## Uniform sheet resistance in the terminal effect

A metal film of radius $R$ is held at potential $V$ all round its edge, relative to an equipotential counter electrode. The electrolyte and interface together have a constant area resistance $R_c$, so the current density leaving the film is $j=\phi/R_c$, where $\phi(r)$ is the film potential. With sheet conductance $s(r)$, steady-state charge conservation gives

$$\frac1r\frac{d}{dr}\!\left(r\,s\,\frac{d\phi}{dr}\right)=\frac{\phi}{R_c}.$$

### Where the assumption enters

If $s=s_0=1/R_s$ is uniform, it leaves the derivative, and the solution regular at $r=0$ is

$$\frac{j(r)}{j(R)}=\frac{I_0(r/L)}{I_0(R/L)},\qquad L=\sqrt{R_c/R_s}.$$

Let $a=R/L$. The mean current density is $\bar j=2s(R)\phi'(R)/R$, so the edge-to-mean ratio is

$$E_0=\frac{a\,I_0(a)}{2I_1(a)}.$$

### First correction

Now let the thickness vary about the same area mean $h_0$, at fixed resistivity:

$$s=s_0[1+\varepsilon g(r)],\qquad g=1-2r^2/R^2.$$

Positive $\varepsilon$ means a thinner edge. Let $\phi_0$ be the solution for uniform $s_0$, with the same $V$. Multiply the equation for $\phi$ by $r\phi_0$ and that for $\phi_0$ by $r\phi$, subtract, and integrate by parts:

$$RV\left[s\phi'-s_0\phi_0'\right]_{r=R}=\varepsilon s_0\int_0^R r\,g\,\phi'\phi_0'\,dr.$$

To first order, $\phi'$ on the right becomes $\phi_0'=V I_1(r/L)/[L I_0(a)]$. With $x=r/L$,

$$\frac{\delta\bar j}{\bar j_0}=\frac{\varepsilon}{a I_0(a)I_1(a)}\int_0^a x\left(1-\frac{2x^2}{a^2}\right)I_1^2(x)\,dx.$$

The integral equals $\tfrac{a^2}{6}(I_1^2-I_0^2)-\tfrac a3 I_0I_1+\tfrac43 I_1^2$, with the Bessel functions taken at $a$. The edge value $j(R)=V/R_c$ is fixed, so the ratio changes by the opposite fraction:

$$E=E_0\,[1+C(a)\,\varepsilon]+O(\varepsilon^2),\qquad C=\frac13+\frac a6\left(\frac1q-q\right)-\frac{4q}{3a},\quad q=\frac{I_1(a)}{I_0(a)}.$$

For small $a$, $C\to a^2/24$. For large $a$, $q\simeq1-1/(2a)$ and $C\to1/2$. The latter is the result of putting the edge conductance $s_0(1-\varepsilon)$ into $E\simeq R/(2L)$.

The passage of the first-order coefficient $C$ between its two limits is plotted against $a=R/L$, with the limit 1/2 marked. The coefficient is negligible for small $a$, rises most steeply where $R$ is a few times $L$, and then approaches 1/2 slowly from below.

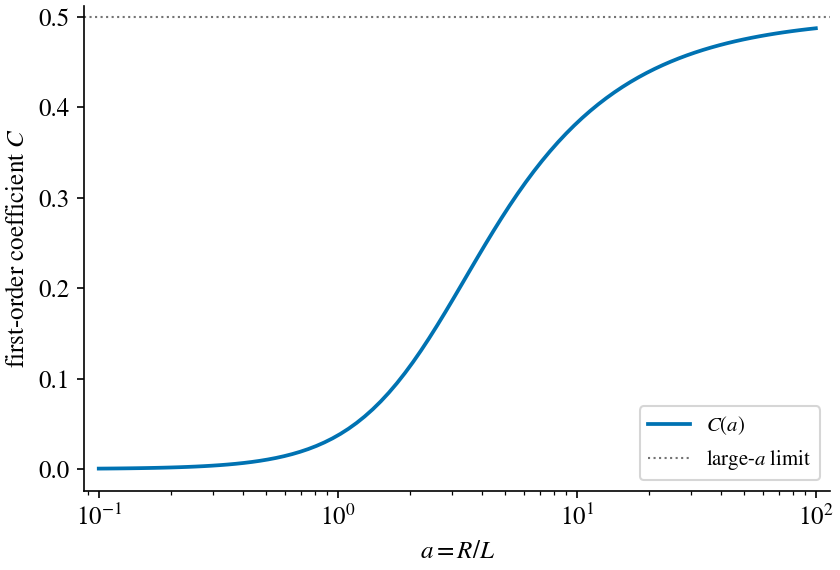

### Size on the wafer

Take a model metal film of mean thickness 50 nm on a 300 mm wafer, contacted at its rim. The assumed parameters are a resistivity of 2.5 × 10⁻⁸ Ω m, $R_c=$ 5 Ω cm² and $\varepsilon=$ 0.1. The thickness then runs from 55 nm at the centre to 45 nm at the edge.

| Quantity | Value |
|---|---|
| $R_s$ | 0.500 Ω |
| $L$ | 31.6 mm |
| $a$ | 4.74 |
| $E_0$ | 2.674 |
| $C$ | 0.274 |
| $E_0(1+C\varepsilon)$ | 2.747 |

To first order, the thinner edge raises the edge-to-mean ratio by 2.74 % in this model.

The expansion can be tested against the full profile. At fixed $\phi(R)=V$, the minimum of $\int_0^R(s\phi'^2+\phi^2/R_c)\,r\,dr$ is $RVs(R)\phi'(R)$, which fixes $\bar j$. Minimising over even polynomials of degree 12 in $r$ gives $E=$ 2.753, which differs from the first-order value by 0.21 %.